Dear colleague,

The conversion formula for your GeH₄ tube assumes a dilute feed. Each GeH₄ lost at the wall returns two H₂, yet the formula holds the gas velocity at its inlet value $u$. Here is what changes when the velocity may grow.

**Where it enters**

Take a steady, isothermal tube at constant atmospheric pressure, uniform over its cross-section, with constant $D$ and the single reaction GeH₄ → Ge + 2H₂. The wall loss is first order, with rate constant $k$ per unit gas volume. Let $s=z/L$, $\mathrm{Pe}=uL/D$ and $\mathrm{Da}=kL/u$. Let $\theta$ be the GeH₄ mole fraction divided by its feed value $y_0$, and $f$ the GeH₄ flux divided by the feed flux. With diffusion measured relative to the molar-average velocity,

$$f'=-\mathrm{Da}\,\theta,\qquad f=g\,\theta-\theta'/\mathrm{Pe},\qquad g=1+y_0(1-f).$$

Here $g$ is the total molar flux relative to the inlet: one net molecule is gained per GeH₄ lost. Closed ends require $f(0)=1$ and $\theta'(1)=0$, and the conversion is $X=1-f(1)$.

The dilute assumption is $g=1$. With $a=\sqrt{1+4\mathrm{Da}/\mathrm{Pe}}$ and $N=(1+a)^2e^{a\mathrm{Pe}/2}-(1-a)^2e^{-a\mathrm{Pe}/2}$, it gives

$$\theta_0(s)=\frac{2e^{\mathrm{Pe}\,s/2}}{N}\left[(1+a)e^{a\mathrm{Pe}(1-s)/2}-(1-a)e^{-a\mathrm{Pe}(1-s)/2}\right],$$

$$1-X_0=\theta_0(1)=\frac{4a\,e^{\mathrm{Pe}/2}}{N}.$$

**The first correction**

Write $\theta=\theta_0+y_0\theta_1$ and $f=f_0+y_0f_1$, with $f_0=\theta_0-\theta_0'/\mathrm{Pe}$. At first order in $y_0$,

$$f_1'=-\mathrm{Da}\,\theta_1,\qquad f_1=\theta_1+q-\theta_1'/\mathrm{Pe},\qquad q=(1-f_0)\,\theta_0,$$

with $f_1(0)=0$ and $\theta_1'(1)=0$. The reversed profile $w(s)=\theta_0(1-s)$ obeys $w''/\mathrm{Pe}+w'-\mathrm{Da}\,w=0$, so

$$\left(f_1w+\theta_1w'/\mathrm{Pe}\right)'=q\,w'.$$

Integrate from 0 to 1. The lower end vanishes because $f_1(0)=w'(0)=0$. At the upper end, $\theta_1(1)=f_1(1)-q(1)$ and $w(1)+w'(1)/\mathrm{Pe}=1$. Hence

$$X=X_0-y_0B+O(y_0^2),\qquad B=f_1(1)=\int_0^1 q\,w'\,ds+q(1)\,[1-\theta_0(0)].$$

For $\mathrm{Pe}\to\infty$ this becomes $B=e^{-\mathrm{Da}}(\mathrm{Da}-1+e^{-\mathrm{Da}})$.

**Its size in your tube**

Take Pe = 100, with an assumed Da = 2 and an assumed feed of 5 % GeH₄ in H₂. These are model inputs, so the results belong to the model:

| Quantity | Value |
|---|---|
| Dilute conversion $X_0$ | 0.859 |
| Coefficient $B$ | 0.151 |
| Conversion lost to gas expansion, $y_0B$ | 0.00757 |
| Conversion lost to axial dispersion, $(1-e^{-\mathrm{Da}})-X_0$ | 0.00526 |

Expansion therefore costs more conversion than the axial dispersion for which the finite-Pe formula was introduced. To first order in $y_0$, the two losses are equal at a feed of 3.47 % GeH₄. Above that feed, at these values of Pe and Da, correct for expansion before you refine Pe.

Conversion lost is plotted against the feed fraction $y_0$, with Pe = 100 and Da = 2 held fixed. The first-order expansion loss rises in proportion to $y_0$ and crosses the constant dispersion loss at 3.47 % GeH₄. The assumed feed of 5 % lies to the right of this crossing, where expansion costs more.

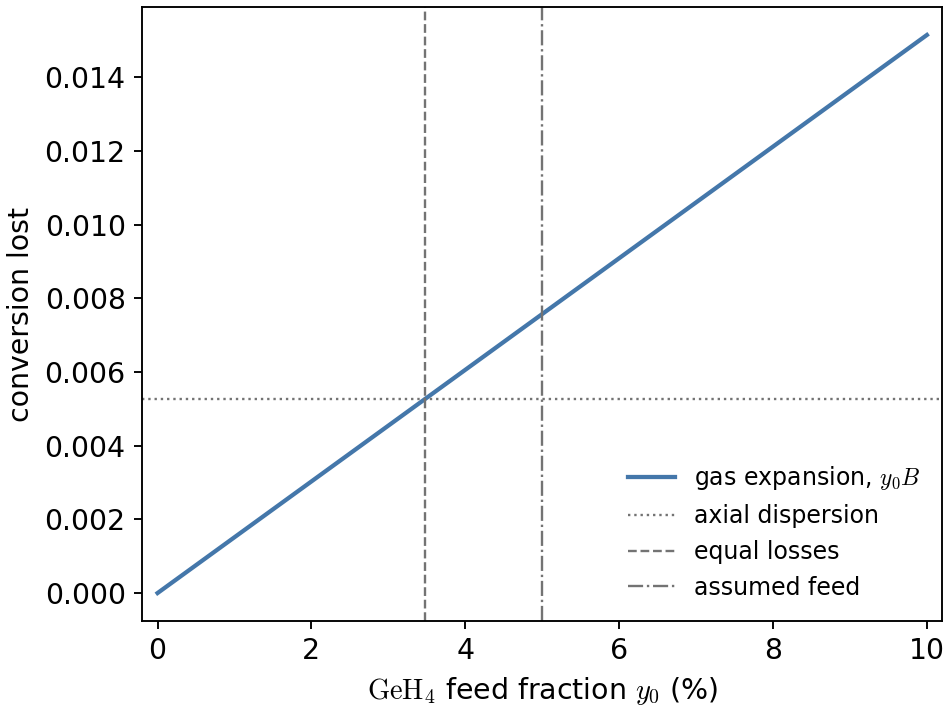

